# Zero-voltage switching of a GaN half-bridge: limits and scaling

**The statement.** Two identical transistors in series span a bus of fixed voltage $V=V_{\rm bus}$. An inductor $L$ joins their common node to a source of fixed voltage $V_o$, with $0<V_o<V$. Both transistors are off, the node starts at zero, and a current $I\ge0$ flows from the inductor into the node. The node rises to $V$ without loss, so that the upper transistor can be closed at zero voltage, if and only if

$$\tfrac12LI^2\ \ge\ Q\,(V-2V_o),\tag{1}$$

where $Q=Q_{\rm oss}(V)$ is the output charge of one transistor at the full bus voltage.

### At "output charge": the premises and the integral

Each transistor in the off state is taken as a lossless capacitor with a single-valued charge $Q_{\rm oss}(v)$, zero at $v=0$, and a smooth, positive capacitance $C(v)=dQ_{\rm oss}/dv$. Reverse conduction has no voltage drop and clamps the node between the rails. The inductor is linear and lossless. The node voltage $v$ is measured from the lower rail, and the current $i$ is positive into the node. The transistors hold $v$ and $V-v$, so

$$C_n(v)\frac{dv}{dt}=i,\qquad L\frac{di}{dt}=V_o-v,\qquad C_n(v)=C(v)+C(V-v).\tag{2}$$

These combine into $d(\tfrac12Li^2)=(V_o-v)\,C_n\,dv$. Whatever the shape of $C$, the node capacitance $C_n$ is symmetric about $V/2$. Hence $\int_0^VC_n\,dv=2Q$ and $\int_0^VvC_n\,dv=QV$, and the current $i_f$ on arrival obeys

$$\tfrac12Li_f^2=\tfrac12LI^2-Q\,(V-2V_o).\tag{3}$$

### At "if and only if": why the end point decides

Equation (3) makes (1) necessary. For sufficiency, the current must not vanish on the way. The inductor energy grows while $v<V_o$ and falls while $v>V_o$, so its minimum lies at an end of the swing, and (1) tests the far end. A start with $I=0$ does leave the lower rail, because $di/dt=V_o/L>0$ there.

The stored energy $E=\int_0^VvC\,dv$ is absent from (1) because the transistors exchange states: one holds $E$ before the swing and the other holds it afterwards. The source passes a charge $2Q$ and supplies $2QV_o$. The bus receives a charge $Q$ and absorbs $QV$. The inductor makes up the difference.

### At the symbols: three dimensionless groups

Define $C_Q=Q/V$, the impedance $Z=\sqrt{L/(2C_Q)}$ and the time $\tau=\sqrt{2LC_Q}$. Put

$$x=\frac vV,\quad y=\frac{iZ}{V},\quad \theta=\frac t\tau,\quad m=\frac{V_o}{V},\quad j=\frac{IZ}{V},\quad c(x)=\frac{C_n(Vx)}{2C_Q}.$$

The shape $c(x)=c(1-x)$ has unit integral. Equation (2) becomes $c\,dx/d\theta=y$ and $dy/d\theta=m-x$, which give the current and the transit time $t_{\rm tr}=\tau\theta_{\rm tr}$:

$$y^2=j^2+g(x),\qquad g(x)=2\int_0^x(m-x')\,c(x')\,dx',\qquad \theta_{\rm tr}=\int_0^1\frac{c\,dx}{\sqrt{j^2+g}}.\tag{4}$$

Since $g(1)=2m-1$, condition (1) reads $j^2\ge1-2m$.

For numbers, represent each GaN transistor by the assumed law $C(v)=C_0/\sqrt{1+v/V_j}$. With $b=V/V_j$ and $s=\sqrt{1+b}$, integration gives

$$Q=2C_0V_j\,(s-1),\qquad \frac{E}{QV}=\frac{s+2}{3(s+1)}.\tag{5}$$

The six quantities $I,L,V,V_o,C_0,V_j$ are built from volt, ampere and second, so they form three groups: $m$, $j$ and $b$. Dimensions would allow the threshold value of $j$ to depend on both $m$ and $b$. The symmetry of $C_n$ removes $b$ from the threshold and leaves it in the timing.

The setting is a bus of 800 V and an input $V_o$ of 200 V, so $m=1/4$. Assume $C_0$ = 400 pF, $V_j$ = 10 V and $L$ = 10 µH; all numbers below belong to this model. Then $b$ = 80, $Q$ = 64 nC, $E$ = 18.8 µJ, $C_Q$ = 80 pF, $Z$ = 250 Ω and $\tau$ = 40 ns.

### At $V-2V_o$: small and large input voltage

For $m<1/2$ the threshold is $j_c=\sqrt{1-2m}$, or $I_c=j_cV/Z$. At small input voltage $j_c=1-m-m^2/2+\dots$, and the required energy tends to $QV$. As $m\to1/2$, the threshold falls to zero as a square root. The sensitivity $\partial\ln I_c/\partial\ln V_o=-m/(1-2m)$ passes through $-1$ at $m=1/3$, which separates these two regimes.

For $m\ge1/2$ the swing completes from zero current. It then ends with $y_f=\sqrt{2m-1}$, which approaches 1 as $1-(1-m)$ when $m\to1$.

The falling edge follows from $v\to V-v$ and $i\to-i$, which replace $m$ by $1-m$. Its condition is $\tfrac12LI^2\ge Q(2V_o-V)$, with $I$ now drawn out of the node. At least one of the two edges therefore needs no initial current.

In the setting, the rising edge needs 25.6 µJ, or $I_c$ = 2.26 A. It would complete from rest for inputs of 400 V and above. The falling edge completes from rest and ends with a current of magnitude $I_c$.

### At $I$, far above threshold

For $j^2>\max|g|$, expand the square root in (4). In the setting $\max|g|=j_c^2$, so the series converges for $I>I_c$. The first correction needs $\int_0^1cg\,dx$. Introduce the fraction of the charge already moved, $u(x)=\int_0^xc\,dx'$, and integrate by parts twice:

$$\int_0^1cg\,dx=2\int_0^1(1-u)(m-x)\,c\,dx=m-m_*,\qquad m_*=\int_0^1(1-u)^2dx.$$

Thus $\theta_{\rm tr}=1/j+(m_*-m)/(2j^3)+O(j^{-5})$, or

$$t_{\rm tr}\simeq\frac{2Q}{I}\left[1+(m_*-m)\frac{QV}{LI^2}\right].\tag{6}$$

The leading term is the time a constant current takes to move the charge $2Q$. The correction changes sign at $m=m_*$. By symmetry $u$ has mean value $1/2$, so $m_*=\tfrac14+\int_0^1(u-\tfrac12)^2dx$, which exceeds $1/4$. At $m=1/4$ the correction therefore lengthens the transit for every admissible capacitance law. A constant capacitance has $m_*=1/3$; the model has $m_*$ = 0.314.

### At $I$, just above threshold

At threshold the node arrives with zero current after a finite time $t_c=\tau\theta_c$, since the singularity in (4) is an inverse square root. For constant capacitance, the limit $b\to0$, the motion is $x=m(1-\cos\theta)+j\sin\theta$, and its maximum gives $\theta_c=\pi/2+\arcsin[m/(1-m)]$. At equal $Q$ this would be 76.4 ns. Quadrature of (4) for the model gives $t_c$ = 74.9 ns.

Slightly above threshold, $y_f=\sqrt{j^2-j_c^2}$ is small. Write $\xi=1-x$ and $c_e=c(0)=c(1)$. Near the upper rail $y^2\simeq y_f^2+a\xi$, with $a=2(1-m)c_e$, and a short end interval $\ell$ contributes

$$\int_0^\ell\frac{c_e\,d\xi}{\sqrt{y_f^2+a\xi}}=\frac{\sqrt{y_f^2+a\ell}-y_f}{1-m}.$$

The rest of the path depends smoothly on $y_f^2$, so

$$\theta_{\rm tr}=\theta_c-\frac{y_f}{1-m}+O(y_f^2).\tag{7}$$

The shape of the capacitance has cancelled from the correction. After arrival the node is clamped, and the current falls to zero in a time

$$\Delta t=\frac{Li_f}{V-V_o}=\frac{\tau y_f}{1-m}.$$

To switch at zero voltage on this arrival, the dead time between opening the lower transistor and closing the upper one must lie between $t_{\rm tr}$ and $t_{\rm tr}+\Delta t$. By (7), this window opens earlier as the current rises, while its closing instant stays at $t_c$ to first order in $y_f$.

The times $t_{\rm tr}$ and $t_{\rm tr}+\Delta t$ that bound the dead time are plotted against $I$, from just above $I_c$ = 2.26 A, at $V$ = 800 V, $V_o$ = 200 V and $L$ = 10 µH. The window between them shrinks to the single instant $t_c$ = 74.9 ns at threshold, and at first it widens almost entirely through the fall of $t_{\rm tr}$. Equation (7) follows this steep initial fall, while (6) approaches the full result at higher currents.

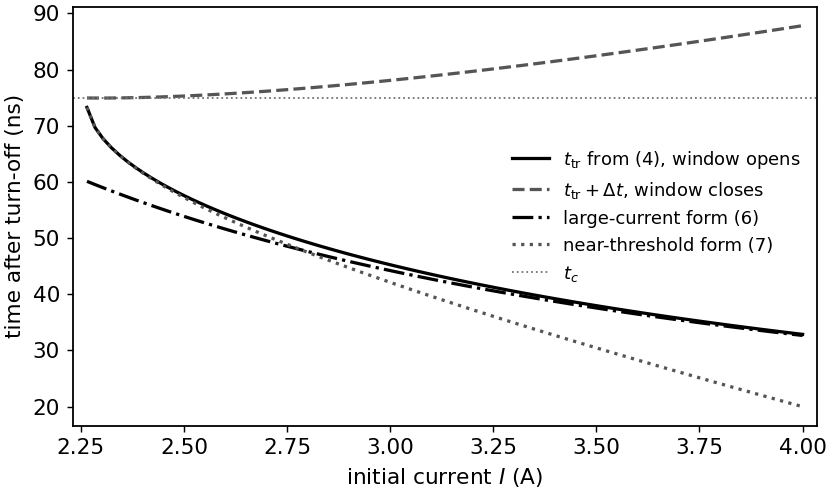

| $I$ (A) | $t_{\rm tr}$ from (4) (ns) | $2Q/I$ (ns) | Equation (6) (ns) | $\Delta t$ (ns) |
|---|---|---|---|---|
| 2.3 | 68.1 | 55.7 | 59.1 | 6.87 |
| 3 | 45.2 | 42.7 | 44.2 | 32.8 |
| 5 | 26.0 | 25.6 | 25.9 | 74.3 |
| 10 | 12.8 | 12.8 | 12.8 | 162 |

For the first row, (7) gives 68.1 ns, which is closer than (6). Define the crossover between the two regimes by $y_f=j_c$, where half the initial inductor energy survives. It lies at $I=\sqrt2\,I_c$ = 3.20 A.

The falling edge from rest is the threshold trajectory run backwards, so it also takes $t_c$. The same end-interval integral shows that a small initial current $I$ shortens it by $LI/(V-V_o)$.

### At $I$, below threshold

The node now turns back at $x=1-\delta$. Setting $y=0$ in (4) and using the symmetry of $c$ gives

$$j_c^2-j^2=2\int_0^\delta(1-m-\xi)\,c(\xi)\,d\xi.$$

Insert $c(\xi)\simeq c_e+c'(0)\,\xi$ and invert to second order:

$$\delta\simeq\delta_1\left(1+\frac{\delta_1}{\delta_\times}\right),\qquad \delta_1=\frac{j_c^2-j^2}{2(1-m)c_e},\qquad \frac{2}{\delta_\times}=\frac1{1-m}-\frac{c'(0)}{c_e}.\tag{8}$$

The correction in (8) equals the leading term when the first-order estimate $V\delta_1$ of the residual voltage $V\delta$ reaches $V\delta_\times$, which is 42.9 V in the model.

Let the upper transistor close at the turning point, fast enough for the inductor current to be taken as zero. Each charge $C_n\,dv$ then crosses its channel through the voltage $V-v$, and the heat released is

$$W=2QV\int_0^\delta\xi\,c(\xi)\,d\xi\ \simeq\ \frac{QV\,(j_c^2-j^2)^2}{4(1-m)^2c_e},\tag{9}$$

where the last form holds for small $\delta$. The loss sets in quadratically with the energy deficit. At $\delta=1$ the integral gives the loss for closing with no swing, $QV$ = 51.2 µJ.

At 2.2 A the residual voltage is 5.88 V. The first-order estimate is 5.25 V, and (8) gives 5.89 V. The integral in (9) gives 6.66 nJ.

### At $L$: large and small inductance

At fixed current, $j^2=LI^2/(2QV)$ is proportional to $L$. Large inductance is therefore the regime of (6), with a correction falling as $1/L$. For $m<1/2$ the swing fails below $L_c=2Q(V-2V_o)/I^2$, which is 5.69 µH at 3 A.

As $L\to0$, the turning point tends to the nonzero root $x_0$ of $g$. Linearising $g$ there puts it at $x_0+j^2/[2(x_0-m)c(x_0)]$, a correction proportional to $L$. In the model $Vx_0$ is 464 V, and closing from that point costs 7.97 µJ.

At threshold, $I_c\propto L^{-1/2}$ and $t_c\propto L^{1/2}$. Their product $I_ct_c=2Qj_c\theta_c$ = 170 nC is independent of $L$. Halving the threshold current through the inductance doubles the threshold transit time.

### At $V$: two crossovers

Expanding (5) gives

$$Q\simeq C_0V\left(1-\frac b4\right)\quad(b\ll1),\qquad Q\simeq2C_0\sqrt{V_jV}\left(1-\frac1{\sqrt b}\right)\quad(b\gg1).$$

The leading terms cross at $b=4$, a bus voltage of 40 V. The second crossover is the onset of the threshold at $V=2V_o$, here 400 V. At fixed $V_o$ and $L$, differentiating $I_c^2=2Q(V-2V_o)/L$ gives the local exponent

$$n=\frac{\partial\ln I_c}{\partial\ln V}=\frac14\left(1+\frac1s\right)+\frac1{2(1-2m)}.$$

For small $m$ this is $n\simeq1-b/8+m$ when $b\ll1$, and $n\simeq\tfrac34+1/(4\sqrt b)+m$ when $b\gg1$. It diverges as $V$ falls to $2V_o$. The setting has $n$ = 1.28.

### At "identical": stray capacitance and mismatch

A constant capacitance $C_p$ from the node to either rail keeps $C_n$ symmetric. It replaces $Q$ by $Q+C_pV/2$ in (1) and multiplies $I_c$ by $\sqrt{1+C_p/(2C_Q)}$. This factor is $1+C_p/(4C_Q)$ for small $C_p$ and $\sqrt{C_p/(2C_Q)}\,(1+C_Q/C_p)$ for large $C_p$. The crossover is $C_p=2C_Q$ = 160 pF. An assumed 20 pF raises the threshold to 2.40 A.

Mismatch breaks the symmetry. With no stray capacitance, give the upper transistor the capacitance $(1+\epsilon)C$ and the lower one $(1-\epsilon)C$, where $|\epsilon|<1$. The end-point argument still applies. The extra term in the energy integral is $\epsilon\int_0^V(v-V_o)[C(V-v)-C(v)]\,dv=\epsilon(QV-2E)$, so the condition becomes

$$\tfrac12LI^2\ge Q\,(V-2V_o)+\epsilon\,(QV-2E).$$

The stored energy now enters, through a term that vanishes for constant capacitance. In the model, $1-2E/(QV)=(s-1)/[3(s+1)]$, which grows as $b/12$ at small $b$ and tends to $1/3$ at large $b$. An assumed $\epsilon$ of 0.1 adds 1.37 µJ to the required energy. It also raises the input voltage above which the swing completes from rest by $\epsilon(QV-2E)/(2Q)$ = 10.7 V. For inputs within this distance of $V/2$, the mismatch term outweighs the symmetric one.